# When does a wavy interface close by itself?

Two wafers touch along the crests of a one-dimensional waviness. Their undeformed gap is $2h\sin^2(\pi x/L)$, with amplitude $h$ and wavelength $L\gg h$. Treat them as frictionless, isotropic, linear elastic half-spaces in plane strain, with Young's moduli $E_i$, Poisson ratios $\nu_i$ and $1/E^*=\sum_i(1-\nu_i^2)/E_i$. Take the JKR limit: adhesion has zero range and work $W$ per area. The gaps are empty and contact advances quasi-statically.

## The baseline

For contact strips of width $2a$, put $\psi=\pi a/L$. Without adhesion, Westergaard's solution requires the mean pressure $p^*\sin^2\psi$, where $p^*=\pi E^*h/L$. To reach the applied pressure $p$ (compression positive), superpose a tension at fixed $a$. The gaps act as periodic collinear cracks with stress intensity factor

$$K=(p^*\sin^2\psi-p)\sqrt{L\cot\psi}.$$

Contact grows while $K<\sqrt{2E^*W}$. At $p=0$ this means $G<W$, where

$$G=\frac{K^2}{2E^*}=\frac{\pi^2E^*h^2}{2L}\sin^3\psi\cos\psi$$

is the elastic cost per added contact area.

**Predict: at what contact fraction $2\psi/\pi$ is closing hardest?**

$G$ vanishes at both ends and peaks at $\psi=\pi/3$, a fraction of 2/3, where $\sin^3\psi\cos\psi=3\sqrt3/16$. Closure is therefore barrier-free if

$$h^2<h_c^2=\frac{32\,WL}{3\sqrt3\,\pi^2E^*}.$$

Define the margin $M=W/G_{\max}=(h_c/h)^2$. For $M<1$, contact stalls at the first root of $G=W$.

Take $L$ = 100 µm and model wafers with assumed $E^*$ = 80 GPa, $W$ = 0.1 J/m² and $h$ = 8 nm.

## Change the conditions

**Predict the factor on $M$ when you double $L$, double $h$, double both, halve $W$, or substitute a model silicone stamp on glass with assumed $E^*$ = 2 MPa and unchanged $W$, $h$ and $L$.**

Strains of order $h/L$ reach a depth of order $L$, so the cost per area scales as $E^*h^2/L$. Longer waves and softer bodies help; taller waves hinder quadratically. Doubling both lengths preserves the strain but doubles the strained depth. Halving $W$ halves the gain.

The plot below shows $G/W$ against the contact fraction at $p=0$ and $E^*$ = 80 GPa, for the baseline ($L$ = 100 µm, $h$ = 8 nm, $W$ = 0.1 J/m²) and for the changes of $L$, $h$ and $W$. Every curve peaks at a fraction of 2/3 with height $1/M$, so the baseline and the doubled wavelength stay below $G=W$ and close. The others stall where they first reach that line, at a fraction of 0.321 for doubled $h$ and 0.438 for both lengths doubled or $W$ halved.

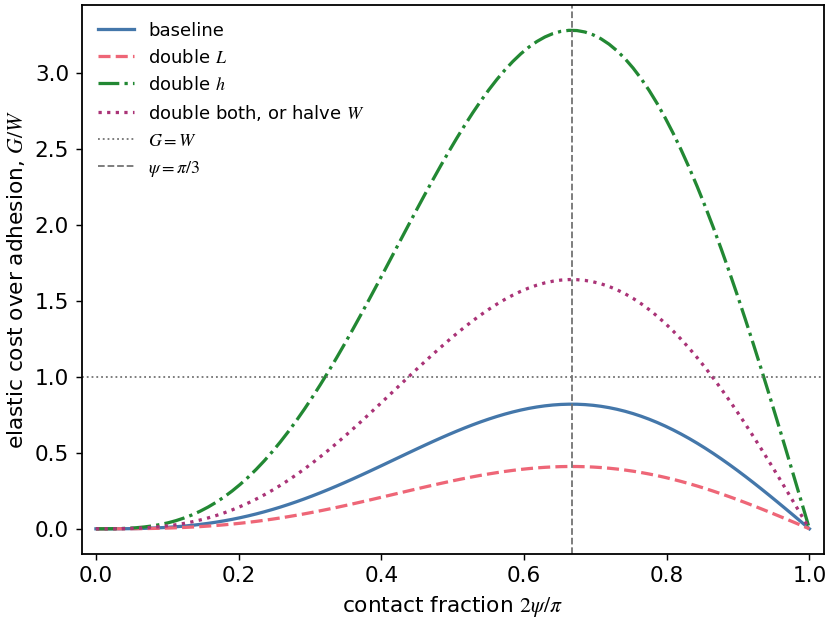

| Change | Factor on $M$ | $M$ | $h_c$ (nm) | Final contact fraction |
|---|---|---|---|---|
| None | 1 | 1.22 | 8.83 | 1 |
| Double $L$ | 2 | 2.44 | 12.5 | 1 |
| Double $h$ | 1/4 | 0.305 | 8.83 | 0.321 |
| Double both | 1/2 | 0.609 | 12.5 | 0.438 |
| Halve $W$ | 1/2 | 0.609 | 6.24 | 0.438 |
| Soft stamp | 40000 | 4.87 × 10⁴ | 1770 | 1 |

**Predict: would comparing the energies of the closed and unbonded states foresee the three stalls?**

Full contact stores, per area, the average of $G$ over $0<\psi<\pi/2$, namely $U=\pi E^*h^2/(4L)$. The closed state lies below the unbonded one in energy if $U<W$, or

$$h^2<\frac{4WL}{\pi E^*},\qquad\text{equivalently}\qquad M>\frac{8}{3\sqrt3\,\pi}.$$

The last number is 0.490: barrier-free closure permits about half the $h^2$ that this energy test allows. Doubling $h$ fails both tests. Doubling both lengths or halving $W$ passes the energy test, yet contact stalls: the test compares closure with the unbonded state, not with partial contact.

## Add a load

**Predict how a pressure $p$ = 1 MPa shifts the baseline $h_c$.**

Pressure lowers $K$, so $h_c$ rises. Requiring $K<\sqrt{2E^*W}$ at every $\psi$ gives

$$h_c(p)=\frac{L}{\pi E^*}\min_{0<\psi<\pi/2}\frac{p+\sqrt{2E^*W\tan\psi/L}}{\sin^2\psi}.$$

The minimum is stationary in $\psi$, so to first order in $p$ we may keep $\psi=\pi/3$:

$$\Delta h_c\approx\frac{4pL}{3\pi E^*}.$$

This predicts a rise of 0.531 nm, independent of $W$. Numerical minimisation gives 0.526 nm, slightly less because $\pi/3$ is no longer the minimising angle.